# Leakage and signal loss of a Fourier-plane pattern filter

Opaque strips placed on the diffraction orders of a grating suppress the light of the pattern, but they also intercept part of the light of a defect. Six problems find the fraction $L$ of each order that leaks past the strips and the fraction $B$ of the defect signal that they block, and then size a filter for a copper test grating.

## Model and conventions

- The light is a scalar wave of wavelength $\lambda$ at normal incidence in a medium of index 1. Fields depend on the coordinate $x$ across the grating lines, and powers are per unit length along the lines.
- The illuminating field is $e^{-x^2/w^2}$, so the intensity falls to $1/e^2$ of its peak at $|x|=w$.
- The grating is a thin mask. It multiplies the field by a reflection coefficient $r(x)$ of period $p$, with $|r|\le 1$.
- Directions are labelled by the direction sine $u=\sin\theta$. An objective of focal length $f$ that obeys the sine condition maps $u$ to the position $fu$ in the Fourier plane. Its pupil accepts $|u|\le\mathrm{NA}$, the numerical aperture.
- The stops are opaque for $|u-m\Delta|\le D$ and the filter is clear elsewhere. Here $m$ is any integer, $\Delta=\lambda/p$, and the half-width obeys $D<\Delta/2$.

A reflected field $U(x)$ has the Fourier-plane amplitude

$$A(u)=\int_{-\infty}^{\infty}U(x)\,e^{-2\pi iux/\lambda}\,dx .$$

The power in an interval $du$ is taken as $|A|^2du/\lambda$, with no obliquity weighting. By Parseval's theorem its integral over all $u$ equals $\int|U|^2dx$.

## Problem 1. The orders in the Fourier plane

*Find $A(u)$ for the illuminated grating, and the power of one order taken alone.*

**Solution.** Expand the grating in a Fourier series,

$$r(x)=\sum_m c_m e^{2\pi imx/p}.$$

Each $c_m$ is an average of $r$ times a phase factor, so $|c_m|\le1$.

To transform the beam, complete the square:

$$-\frac{x^2}{w^2}-\frac{2\pi iux}{\lambda}=-\left(\frac{x}{w}+\frac{i\pi wu}{\lambda}\right)^2-\left(\frac{\pi wu}{\lambda}\right)^2 .$$

The remaining Gaussian integral equals $\sqrt\pi\,w$, so the beam has the transform

$$G(u)=\sqrt\pi\,w\,e^{-\pi^2w^2u^2/\lambda^2}.$$

The factor $e^{2\pi imx/p}$ shifts this transform by $m\Delta$, which gives

$$A(u)=\sum_m c_m\,G(u-m\Delta). \tag{1}$$

The pitch sets the spacing of the orders, and the beam radius sets their common width. One order alone carries the power $|c_m|^2P_0$, where

$$P_0=\frac1\lambda\int_{-\infty}^{\infty}G^2\,du=w\sqrt{\frac{\pi}{2}}$$

is the incident power.

## Problem 2. One order and one stop

*Find the fraction of an isolated order that passes (a) a centred stop and (b) a stop displaced by $s$ in direction sine.*

**Solution.** (a) Let $v$ be the distance in $u$ from the centre of the order. The power density is proportional to $e^{-2\pi^2w^2v^2/\lambda^2}$, where the factor 2 comes from squaring the amplitude. With $t=\sqrt2\,\pi wv/\lambda$ the normalised density becomes $e^{-t^2}/\sqrt\pi$. The two tails beyond the stop edges hold the fraction

$$L=\frac{2}{\sqrt\pi}\int_z^\infty e^{-t^2}dt=\operatorname{erfc}z,\qquad z=\frac{\sqrt2\,\pi wD}{\lambda}. \tag{2}$$

The coefficient $c_m$ has cancelled, so $L$ is the same for every order and does not depend on the grating material.

(b) The edges now lie at distances $D-s$ and $D+s$ from the centre of the order. Adding the two tails gives

$$L_s=\tfrac12\left[\operatorname{erfc}(z-\eta)+\operatorname{erfc}(z+\eta)\right],\qquad \eta=\frac{\sqrt2\,\pi ws}{\lambda}. \tag{3}$$

## Problem 3. When the orders are well separated

*The orders in (1) overlap and interfere. Find conditions under which (2) still describes the leak.*

**Solution.** Assign to order $m$ the cell $|u-m\Delta|\le\Delta/2$. In the variable $t$, the cell edge lies at

$$h=\frac{\pi w}{\sqrt2\,p}.$$

The order's own light in the open part of its cell is therefore $|c_m|^2P_0(\operatorname{erfc}z-\operatorname{erfc}h)$.

From any point of the cell, the other orders, sorted by distance, are at least $\Delta/2,\ \Delta,\ 3\Delta/2,\dots$ away. At these distances $G(j\Delta/2)=G(0)\,q^{j^2}$, with $q=e^{-h^2/2}$ and $j=1,2,3,\dots$ Since $|c_m|\le1$, the summed amplitude of the other orders is at most

$$G(0)\sum_{j\ge1}q^{j^2}\le G(0)\,\frac{q}{1-q}.$$

Squaring this bound and multiplying by $\Delta/\lambda$ limits their power in the cell to $\varepsilon P_0$, where

$$\varepsilon=\frac{2h}{\sqrt\pi\,\left(e^{h^2/2}-1\right)^2}.$$

Let $T_mP_0$ be the full power that passes through the cell, interference included. The square root of a power is a norm of the field, so the triangle inequality gives

$$\left|\sqrt{T_m}-|c_m|\sqrt{\operatorname{erfc}z-\operatorname{erfc}h}\right|\le\sqrt\varepsilon .$$

It follows that $T_m\approx|c_m|^2L$ when

$$\operatorname{erfc}h\ll L\qquad\text{and}\qquad\varepsilon\ll|c_m|^2L. \tag{4}$$

These two conditions define a well-separated order. Their left-hand sides depend on the ratio $w/p$ alone and decrease as it grows.

## Problem 4. The blocked defect signal

*Model a narrow defect at $x_0$ by adding $g\,\delta(x-x_0)$ to $r(x)$, where $g$ is a complex strength. Define its signal as the power of the added field alone. What fraction of it do the stops block?*

**Solution.** The added field has the transform

$$A_d(u)=g\,e^{-x_0^2/w^2}\,e^{-2\pi iux_0/\lambda}.$$

Its modulus does not depend on $u$, and this flat spectrum is what a broad signal means here. Without stops the pupil collects

$$P_d=\frac{2\,\mathrm{NA}\,|g|^2}{\lambda}\,e^{-2x_0^2/w^2}. \tag{5}$$

For a flat spectrum the blocked fraction is a ratio of lengths in $u$. Each cell of width $\Delta$ contains one stop of width $2D$, so

$$B=\frac{2D}{\Delta}=\frac{2Dp}{\lambda}. \tag{6}$$

A pupil need not hold a whole number of cells. Suppose that it contains the orders $-M,\dots,M$ and that its edge lies in a gap between stops, $M\Delta+D\le\mathrm{NA}\le(M+1)\Delta-D$. Then $2M+1$ stops cover part of the width $2\,\mathrm{NA}$, and the blocked fraction is

$$B_{\mathrm{NA}}=\frac{(2M+1)D}{\mathrm{NA}}=B\,\frac{(M+\tfrac12)\Delta}{\mathrm{NA}}. \tag{7}$$

This equals $B$ when the pupil ends on a cell edge. Otherwise NA differs from $(M+\tfrac12)\Delta$ by less than $\Delta/2$, so the ratio $B_{\mathrm{NA}}/B$ tends to 1 as the number of orders grows.

## Problem 5. Trading leak against loss

*(a) Eliminate $D$ between (2) and (6). (b) For a defect at the beam centre, find the beam radius that passes the most defect signal at fixed incident power and fixed $L$, among the radii for which (4) and the pupil condition of (7) hold.*

**Solution.** (a) Substituting $D=B\lambda/(2p)$ into $z$ gives $z=hB$, so

$$L=\operatorname{erfc}\!\left(\frac{\pi wB}{\sqrt2\,p}\right),\qquad B=\frac{\sqrt2\,p}{\pi w}\,\operatorname{erfc}^{-1}L. \tag{8}$$

The wavelength has dropped out. At a fixed leak, doubling the beam radius halves the stop width and the blocked fraction.

(b) A wider beam also spreads the incident power, since $P_0\propto w$, while (5) with $x_0=0$ does not depend on $w$. Fixed $L$ means fixed $z$, so (7) can be written as

$$B_{\mathrm{NA}}=\frac{w_c}{w},\qquad w_c=\frac{(2M+1)\,z\lambda}{\sqrt2\,\pi\,\mathrm{NA}}.$$

The passed defect signal per unit incident power is then

$$\frac{(1-B_{\mathrm{NA}})P_d}{P_0}\propto\frac1w\left(1-\frac{w_c}{w}\right). \tag{9}$$

The right-hand side has the derivative $(2w_c-w)/w^3$, which changes from positive to negative at $w=2w_c$. Among the radii for which (4) and the pupil condition of (7) hold, the signal therefore peaks where the stops cover half the pupil, provided that this radius is one of them.

## Problem 6. A copper test grating

*A copper test grating of pitch 3 µm is inspected at 633 nm. For the model instrument, assume a beam radius of 30 µm, a numerical aperture of 0.5 and a focal length of 10 mm.*

*(a) Size the stops for a leak of 1 × 10⁻⁶ and check the separation of the orders. (b) Find the loss of defect signal and its dependence on the leak target. (c) Find the best beam radius in the sense of Problem 5. (d) Find the leak of design (a) if the grating warms by 20 K, assuming that it is cut in solid copper and expands freely.*

**Solution.** (a) The order spacing is $\Delta$ = 0.211, so the pupil holds the five orders with $|m|\le M=2$. Solving $\operatorname{erfc}z=L$ gives $z$ = 3.459, and (2) then gives

$$D=\frac{z\lambda}{\sqrt2\,\pi w},$$

or $D$ = 0.0164. In the Fourier plane the strips have a full width $2fD$ = 0.329 mm and a spacing $f\Delta$ = 2.11 mm.

The separation parameter is $h$ = 22.2. This gives $\varepsilon$ = 1.2 × 10⁻²¹³, and $\operatorname{erfc}h$ is smaller still. Conditions (4) thus hold for every order whose $|c_m|^2$ is well above 1.2 × 10⁻²⁰⁷.

The pupil ends inside the cells of the outermost orders. It cuts from each a tail holding the fraction $\tfrac12\operatorname{erfc}[\sqrt2\,\pi w(\mathrm{NA}-2\Delta)/\lambda]$ = 1.2 × 10⁻¹¹⁹, far below $L$. The well-separated orders therefore all leak the same fraction, and so does their sum. No optical constant of copper is needed for this result.

(b) Equation (6) gives $B$ = 15.6 %, and (7) gives $B_{\mathrm{NA}}$ = 16.4 % for this pupil. The filter raises the ratio of defect power to pattern power by the factor $(1-B_{\mathrm{NA}})/L$ = 8.36 × 10⁵. The same steps for other targets give the following values.

| Leak $L$ | $z$ | Half-width $D$ | $B$ (%) | $B_{\mathrm{NA}}$ (%) |
|---|---|---|---|---|
| 0.01 | 1.82 | 0.00865 | 8.20 | 8.65 |
| 1 × 10⁻⁴ | 2.75 | 0.0131 | 12.4 | 13.1 |
| 1 × 10⁻⁶ | 3.46 | 0.0164 | 15.6 | 16.4 |
| 1 × 10⁻⁸ | 4.05 | 0.0192 | 18.2 | 19.2 |

From the first row to the last, the leak falls by six orders of magnitude while the blocked fraction grows by a factor of 2.22.

How much defect signal does a smaller leak cost? The plot shows $L$ against $B$ from (8) at the pitch $p$ = 3 µm, for the beam radius $w$ = 30 µm and for one half and one quarter of it. Each further decade of suppression costs less than the one before, and the widest beam meets the target of 1 × 10⁻⁶ at $B$ = 15.6 %, while halving the radius doubles the blocked fraction needed for a given leak.

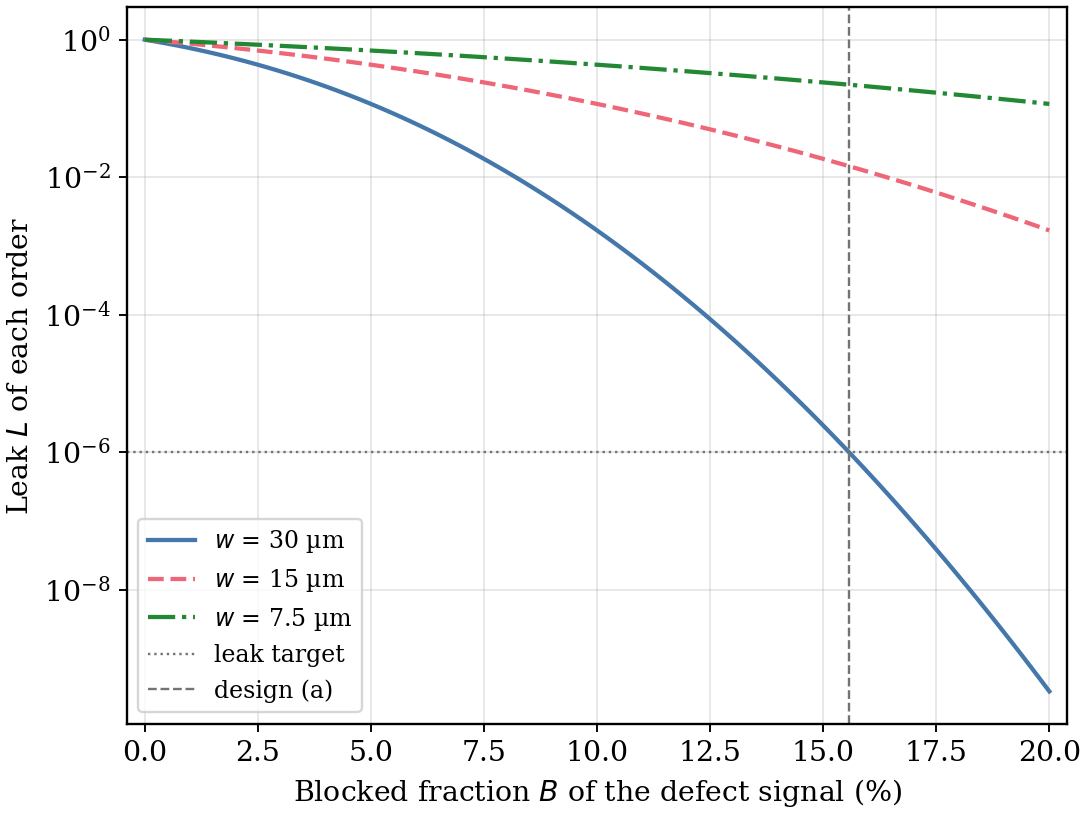

(c) The best radius is $2w_c$ = 9.86 µm, with $D$ = 0.0500. The pupil edge still lies in a gap. Both $\varepsilon$ = 6.1 × 10⁻²³ and the tail cut off by the pupil, 1.2 × 10⁻¹⁴, remain far below $L$. Although half the defect light is now blocked, (9) shows that the passed signal per unit incident power is 1.82 times that of design (a).

(d) Take the compiled linear expansion coefficient of copper, $\alpha$ = 16.5 ppm/K at 293 K (Kaye and Laby), as constant over the temperature rise $\delta T$. The pitch grows by the factor $1+\alpha\,\delta T$, so order $m$ moves toward the axis by

$$s=|m|\,\Delta\,\frac{\alpha\,\delta T}{1+\alpha\,\delta T}.$$

The outermost orders move most, with $s$ = 1.39 × 10⁻⁴ and $\eta$ = 0.0293. By (3) their leak rises by 2.1 %, to 1.02 × 10⁻⁶. The stops have not moved and the defect spectrum is flat, so the blocked share of the defect signal stays at 16.4 %.